Etch per cycle from the halogen coverage

A cycle has two steps, each taken together with its purge. The modification step loads the surface of a compound of a metal M with a halogen X. The removal step carries metal away in volatile products. All counts are per unit area of a flat surface, and the etch per cycle d is positive when the solid recedes. Four premises are used.

(i) The process is periodic. After a full cycle the modified surface layer has the same composition and structure as before, and it lies deeper by d > 0 in a uniform solid.

(ii) The removal step supplies no halogen.

(iii) No metal enters or leaves during the modification step.

(iv) At the end of the modification step the layer holds at most N_X halogen atoms per area. This saturation coverage includes any halogen beneath the outermost plane.

Problem 1. Which density turns atoms into thickness?

The metal leaves from a halogenated layer. Show that d is nevertheless fixed by the number density n_M of metal atoms in the unmodified solid, and evaluate n_M for corundum, Al₂O₃.

Solution. Consider a column that reaches from a fixed plane deep in the solid up to the gas. It holds n_M h + σ metal atoms per area, where h is the height of unmodified solid and σ is the metal content of the surface layer, adsorbates included. By (i), one cycle restores σ and lowers h by d. Let L be the net loss of metal per area and cycle, that is, the metal that leaves minus any metal that arrives with a reagent. Then

L = n_M d.   (1)

The density of the halide has dropped out together with σ.

The hexagonal cell of the corundum structure has base area A = (√3/2)a² and height c. The structure type places 12 metal and 18 oxygen atoms in this cell, the oxygen in six equally spaced planes of three atoms each. Hence

n_M = 12/(Ac).   (2)

The compiled lattice constants a = 4.7589 Å and c = 12.991 Å (Lallet 2009) give A = 0.1961 nm² and n_M = 47.1 nm⁻³. The oxygen planes are c/6 = 0.217 nm apart. The oxide in what follows is a model film with this lattice, etched along the c axis, and the lattice constants are used unchanged at the process temperature.

Problem 2. Where does the inequality come from?

Let each metal atom of the net loss L consume x halogen atoms. Find d, bound it from above, and state when the bound is reached.

Solution. Let N₊ be the halogen content of the layer after the modification step and N₋ its content after the removal step. By (ii) no halogen arrives between these two moments, so the amount that leaves in the removal step is

Q = N₊ − N₋.   (3)

By (iii) the whole net loss L takes place in this same step. The reactions of the step therefore fix the ratio

x = Q/L.   (4)

The numerator counts all halogen that leaves, whichever molecule carries it. The denominator is the net loss of Problem 1. Equations (1), (3) and (4) give

d = (N₊ − N₋)/(x n_M).   (5)

Now N₊ ≤ N_X by (iv), and N₋ ≥ 0 because it counts atoms. Therefore

d ≤ d_max = N_X/(x n_M).   (6)

The ceiling d_max is reached when two conditions hold together: the modification step saturates the surface, N₊ = N_X, and the removal step empties it, N₋ = 0. Halogen that stays on the surface through the whole cycle is part of the coverage, but it cancels in (5) and etches nothing.

Problem 3. What is averaged when there are two products?

A fraction f of the net metal loss goes through a channel that consumes x₁ halogen atoms per metal atom, and the rest through a channel that consumes x₂. Find the ceiling and compare it with the weighted mean of the two separate ceilings.

Solution. The halogen demands add, Q = x₁fL + x₂(1 − f)L, so (6) holds with

x = f x₁ + (1 − f)x₂.   (7)

The separate ceilings are N_X/(x₁n_M) and N_X/(x₂n_M). Their mean with weights f and 1 − f differs from d_max by N_X/n_M times

f/x₁ + (1 − f)/x₂ − 1/x = f(1 − f)(x₁ − x₂)²/(x₁x₂x).

The right side follows on bringing the three terms to the common denominator x₁x₂x. It is positive for 0 < f < 1 and x₁ ≠ x₂, so averaging the ceilings gives too large a value. The quantity to average is the halogen demand.

If f is unknown, (7) still shows that x is at least the smaller of x₁ and x₂. Putting that smaller value into (6) gives a bound that holds for every mixture.

Problem 4. Is x the number of fluorine atoms in a product molecule?

Assume the following model chemistry from here on. The modification step supplies HF, which exchanges oxygen for fluorine:

Al₂O₃ + 6 HF → 2 AlF₃ + 3 H₂O.

The removal step supplies Al(CH₃)₃, and fluorine leaves in the mixed products AlF_y(CH₃)_(3−y), with y = 1, 2 or 3. A dimer counts as two such units, and unreacted reagent is not counted. In this problem every methyl group consumed leaves in these products. Find x for an arbitrary product mixture.

Solution. Let P product units leave per area and cycle, with mean fluorine number ȳ, and let B molecules of Al(CH₃)₃ be consumed. The three balances are

fluorine: Q = ȳP,
methyl: 3B = (3 − ȳ)P,
aluminium: L = P − B.

The methyl balance gives B = P − ȳP/3. The aluminium balance then gives L = ȳP/3 = Q/3, so

x = 3 for every ȳ.   (8)

The two mixed products show this separately:

AlF₃ + 2 Al(CH₃)₃ → 3 AlF(CH₃)₂,
2 AlF₃ + Al(CH₃)₃ → 3 AlF₂(CH₃).

The first reaction spends three fluorine atoms to take one aluminium atom from the film, and the second spends six to take two. In the language of Problem 3, x₁ = x₂ = 3, and f drops out of (7).

Setting x = ȳ would treat all P aluminium atoms in the products as lost from the film, although B of them balance what the reagent brought in. The ceiling would come out too large by the factor P/L = 3/ȳ. What the mixture does determine is the reagent consumption per aluminium atom removed, B/L = 3/ȳ − 1.

Problem 5. What if some methyl groups leave as methane?

Extend the model: part of the reagent stays bound to the surface, and some of its methyl groups take up hydrogen that came from HF. In each cycle S molecules of CH₄ per area leave in this way. Find x, and check that oxygen leaves in the proportion that the oxide requires.

Solution. By (i) the surface stores no additional methyl from one cycle to the next. Over a full cycle the methyl balance is therefore

3B = (3 − ȳ)P + S,

in whichever step the methane forms. The fluorine and aluminium balances are unchanged. They give

L = P − B = (ȳP − S)/3 = (Q − S)/3.

With m = S/L, the number of methane molecules per net aluminium atom removed, this reads

x = 3 + m.   (9)

Each methyl group lost as methane leaves a vacant ligand position on an aluminium atom, and one fluorine atom is spent on filling it. Net removal, L > 0, requires Q > S.

For the check, note that periodicity makes the net number of HF molecules consumed per cycle equal to Q. Their hydrogen leaves in W water molecules and S methane molecules, so Q = 2W + S. Then

W = (Q − S)/2 = 3L/2,

which is the oxygen-to-aluminium ratio of Al₂O₃. The full cycle, written per net aluminium atom with b = B/L, is

½ Al₂O₃ + (3 + m) HF + b Al(CH₃)₃ → (1 + b) AlF_ȳ(CH₃)_(3−ȳ) + (3/2) H₂O + m CH₄,

where 1 + b = (3 + m)/ȳ. Since m ≥ 0, the bound

d ≤ N_X/(3n_M)   (10)

holds in this chemistry for every product mixture and every methane yield.

Problem 6. Where does the coverage come from?

Model the surface as independent cells of area A. Wherever the receding surface lies, each cell offers three oxygen sites for the exchange

O(surface) + 2 HF → 2 F(surface) + H₂O,

and deeper sites are assumed inaccessible. An isolated exchange has the standard free energy g at temperature T and standard pressure p°. Each pair of exchanged sites within a cell adds a repulsion w. The saturated surface carries no methyl or hydrogen and is in equilibrium with ideal gases at the partial pressures p_HF and p_W (water). Calculate N_X and the bound (10).

Solution. The chemical potential of an ideal gas exceeds its standard value by k_BT ln(p/p°). One exchange takes two HF molecules from the gas and returns one water molecule, so its free energy is

Δ = g − k_BT ln[p_HF²/(p_W p°)].   (11)

A cell with j exchanged sites contains j(j − 1)/2 pairs and has the free energy jΔ + wj(j − 1)/2. For j = 0, 1, 2, 3 there are 1, 3, 3, 1 arrangements. With z = exp(−Δ/k_BT) and q = exp(−w/k_BT), the partition sum of a cell is

Z = 1 + 3z + 3z²q + z³q³.

The mean number of exchanged sites is

⟨j⟩ = z ∂(ln Z)/∂z = (3z + 6z²q + 3z³q³)/Z.   (12)

Each exchanged site holds two fluorine atoms, so

N_X = 2⟨j⟩/A.   (13)

On inserting (2) and (13) into (10), the area cancels:

d ≤ ⟨j⟩c/18.   (14)

For z → ∞ the mean ⟨j⟩ tends to 3 and the right side of (14) tends to c/6. Exchanging one whole oxygen plane per cycle thus allows the surface to recede by one plane spacing, in agreement with the geometry of Problem 1.

Saturation here means that a longer exposure adds no fluorine. The coverage still depends on pressure. At fixed T and p_W, z is proportional to p_HF², and differentiating (12) gives

∂⟨j⟩/∂(ln p_HF) = 2(⟨j²⟩ − ⟨j⟩²).

The right side is twice a variance and is positive at finite z. The ceiling therefore rises with the HF pressure, and a calculated N_X belongs to the gas conditions for which it was calculated.

Problem 7. How much of the ceiling do finite exposures reach?

Assume first-order kinetics for the halogen content N. During the modification step, of duration t₁, dN/dt = (N_X − N)/τ₁. During the removal step, of duration t₂, dN/dt = −N/τ₂. Find d in the periodic state.

Solution. Put u = exp(−t₁/τ₁) and v = exp(−t₂/τ₂). The modification step multiplies the deficit N_X − N by u, and the removal step multiplies N by v. The contents after the modification steps of successive cycles k and k + 1 are therefore related by

N₊(k + 1) = (1 − u)N_X + uv N₊(k).

Since uv < 1, any departure from the fixed point shrinks by the factor uv in each cycle, and the halogen content approaches the periodic state

N₊ = N_X(1 − u)/(1 − uv),   N₋ = vN₊.

Here N₊ ≤ N_X because uv ≤ u, so premise (iv) is met. Equation (5) becomes

d = ηN_X/(x n_M),   η = (1 − u)(1 − v)/(1 − uv).   (15)

The identity

1/η = 1 + u/(1 − u) + v/(1 − v)

shows that η < 1 for finite exposures and that η tends to 1 when both exposures are long. Lengthening the modification step alone takes η no higher than 1 − v, and lengthening the removal step alone takes it no higher than 1 − u. The denominator 1 − uv in (15) accounts for the halogen that one cycle leaves behind for the next.

Problem 8. What is bounded if the modification gas also etches?

Drop premise (iii). Let the modification step remove solid at a constant rate r, as thickness per time, with halogen taken directly from the gas. Assume that this leaves the stored halogen and the removal step unchanged, and let x still refer to the removal step. Find the quantity that N_X/(x n_M) now bounds.

Solution. The two losses add:

d = Q/(x n_M) + r t₁.

The second term grows without limit with t₁, so the coverage no longer bounds d. Define the synergy as s = (d − d₁ − d₂)/d, where d₁ and d₂ are the steady etches per cycle when the modification step or the removal step is repeated alone. Here d₁ = r t₁. The removal step repeated alone multiplies the stored halogen by v each time and so exhausts it, which gives d₂ = 0. Hence s d = Q/(x n_M), and

s d ≤ N_X/(x n_M).   (16)

The coverage bounds the part of the etch that needs both steps. For r = 0 the synergy is 1 and (16) returns to (6).

Problem 9. Fluorinated Al₂O₃ with mixed fluoride-methyl products

The model film is fluorinated at T = 573 K with p_HF = 10 Pa and p_W = 0.1 Pa; the standard pressure is p° = 100 kPa. Assume g = −0.6 eV and w = 0.3 eV. Assume also that a fraction 0.7 of the product units is AlF(CH₃)₂ and that the rest is AlF₂(CH₃). The results below belong to this model and its assumed parameters.

(a) Calculate the fluorine coverage and the ceiling on the etch per cycle.

(b) For t₁ = 3 s and t₂ = 3 s, with assumed values τ₁ = 1 s, τ₂ = 2 s, m = 0.5 and r = 0, find d and the amounts of gas consumed and formed.

(c) Decide whether a made-up reading of 0.18 nm per cycle is compatible with the model.

Solution. (a) With k_BT = 0.0494 eV, equation (11) gives Δ = −0.373 eV. The second exchange in a cell changes the free energy by Δ + w = −0.0726 eV and the third by Δ + 2w = 0.227 eV. The first two are downhill and the third is uphill. With z = 1890 and q = 0.00230, equations (12) and (13) give

⟨j⟩ = 1.82,   N_X = 18.5 nm⁻².

The ceiling (10), which is the same as (14), is

N_X/(3n_M) = 0.131 nm per cycle.

The mixture has ȳ = 1.30, which does not enter this value. Using ȳ in place of x would give 0.303 nm, too large by the factor 2.31. That thickness exceeds the plane spacing of 0.217 nm, although less than one plane of oxygen is exchanged in a cycle.

(b) The exposures give u = 0.0498 and v = 0.223, so η = 0.746. The fluorine content alternates between N₊ = 17.8 nm⁻² and N₋ = 3.97 nm⁻², and Q = 13.8 nm⁻² leaves in each cycle. By (9), x = 3.50. The net aluminium loss is L = Q/x = 3.95 nm⁻², and (15) gives

d = 0.0839 nm per cycle.

This is a fraction 0.640 of the ceiling found in (a): the product of η, from the finite exposures, and 3/(3 + m) = 0.857, from the methane. The amounts of gas per cycle are

HF consumed: Q = 13.8 nm⁻²,
Al(CH₃)₃ consumed: B = P − L = 6.68 nm⁻²,
fluoride-methyl units formed: P = Q/ȳ = 10.6 nm⁻²,
water formed: W = 3L/2 = 5.93 nm⁻²,
methane formed: S = mL = 1.98 nm⁻².

The hydrogen atoms that enter, Q + 9B = 74.0 nm⁻², equal those that leave, 3(3 − ȳ)P + 2W + 4S = 74.0 nm⁻². The net loss from the film makes up a fraction L/P = 0.371 of the aluminium in the products.

(c) The reading lies above the ceiling of (a). Under premises (i) to (iv), no choice of exposure times, product mixture or methane yield reproduces it at the calculated coverage. Read backwards, (10) demands

N_X ≥ 3n_M d = 25.4 nm⁻²,

which corresponds to ⟨j⟩ ≥ 2.49. This is less than 3, so by Problem 6 a sufficiently high HF pressure can supply it within the model. If the coverage is instead kept at 18.5 nm⁻² and the excess is assigned to the continuous etch of Problem 8, then (16) with x ≥ 3 requires a synergy s ≤ 0.728. At the calculated coverage, the stored fluorine accounts for at most 0.131 nm of Al₂O₃ per cycle.

The etch per cycle is plotted against the HF pressure at T = 573 K and p_W = 0.1 Pa, both as the ceiling (10) and as the value d for the η = 0.746 and m = 0.5 of (b). The ceiling rises in three steps, one for each oxygen site of a cell, passes the reading of (c) on the third step and approaches the plane spacing c/6. The curve for d stays at the fraction 0.640 of the ceiling and levels off at 0.139 nm, and even m = 0 would raise this limit only to ηc/6 = 0.162 nm, so with r = 0 the reading requires longer exposures as well as a higher pressure.

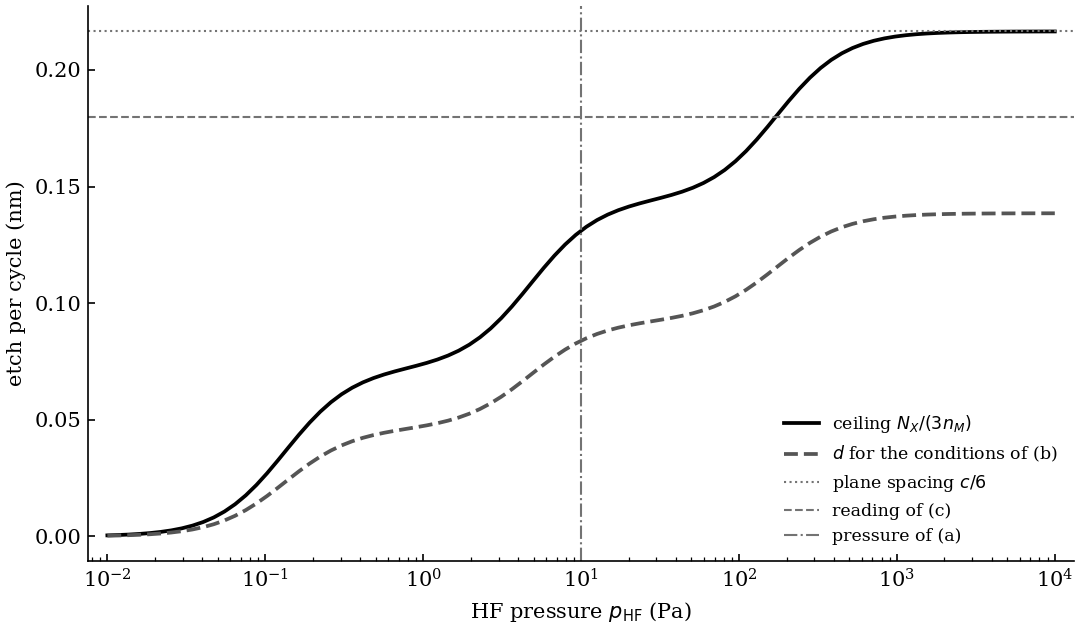

